Suppose you have a crystal built from flat layers of equal touching spheres. Each layer sits in one of three sideways positions, A, B or C, never the same as its neighbour's, so a repeating stack becomes a repeating word. The trouble is that one crystal has many words, depending on where you start, which way you read and which position you call A.

The method removes those choices. Start at any layer and rename the letters in order of first appearance: the first is A, the next new one B, the last C. Do this from every layer, and keep the alphabetically first word. That word is the crystal's name. One setting remains, and it's yours to choose: may we also read downward?

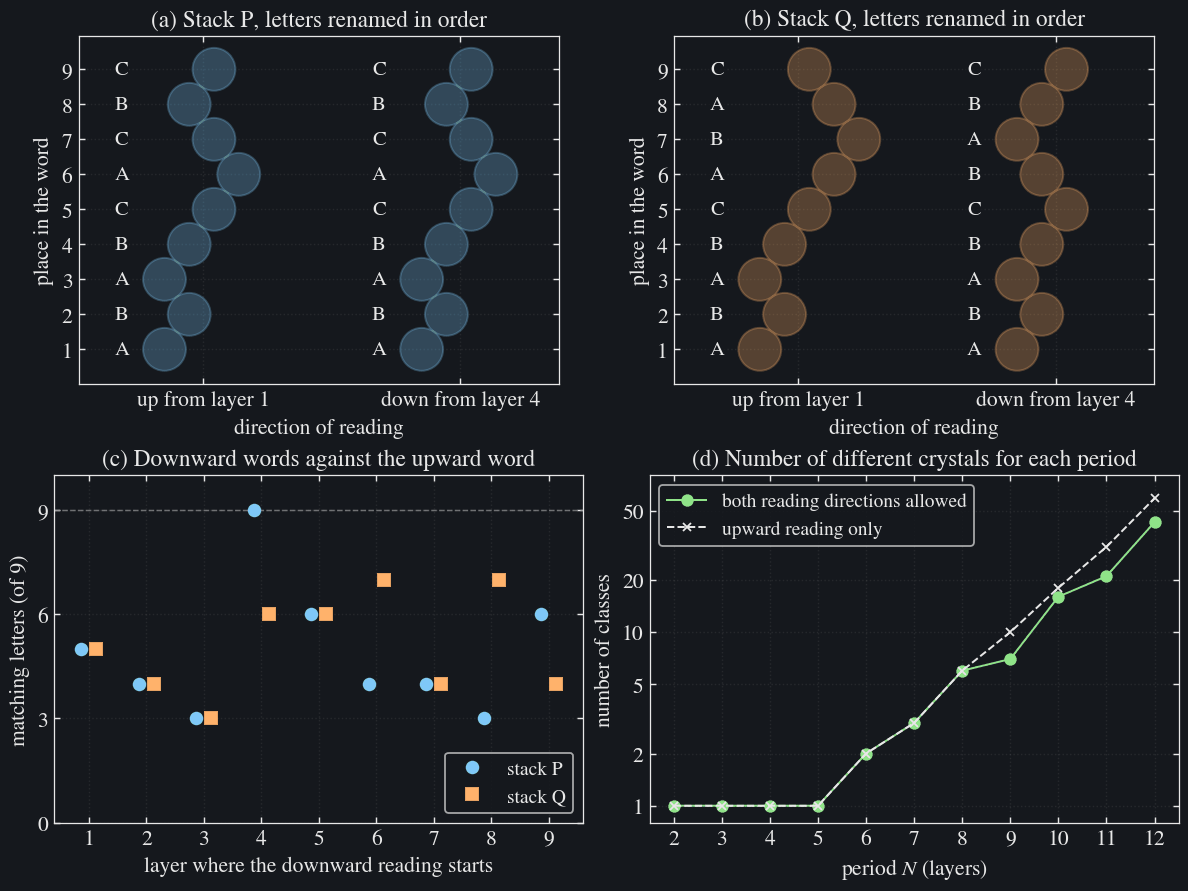

Start with the blue stack, top left. The two columns, one read upward and one downward, are the same word. In panel (c) I've tried every downward start against that upward word, and only one blue dot reaches the dashed line. So turning this stack over gives nothing new, and the setting doesn't affect it.

Now follow the orange squares. None reaches the line, so no downward start reproduces the upward word. The best score is seven of nine, higher than the blue stack gets from any of its wrong starts. But the score isn't a degree of similarity. Only a full match counts.

So what does the method do with orange? Go to panel (b), where the two columns hold the first word for each direction. Climb them together until the letters part. At that place the left column has the earlier letter, so with both directions allowed, its word names the crystal and the right one is dropped. With upward reading only, both words survive, and the stack and its turned-over copy count as two crystals.

Which setting is right depends on your material. Plain spheres look the same from above and below, so allow both. In silicon carbide each layer is a silicon–carbon double layer. If you fix the direction of the vertical bonds from silicon to carbon, up and down differ, and you read one way only.

Panel (d) shows what the choice costs. Find the first period where the white crosses leave the green circles, and subtract green from white. You get three: three crystals there behave like orange, each counted twice when downward reading is off. Take those three away from the green count, and the four left behave like blue.

Now look to the left of that split. The curves coincide, so a program with the wrong setting returns every count correctly. If you test your own code, carry the test at least as far as the period where they part.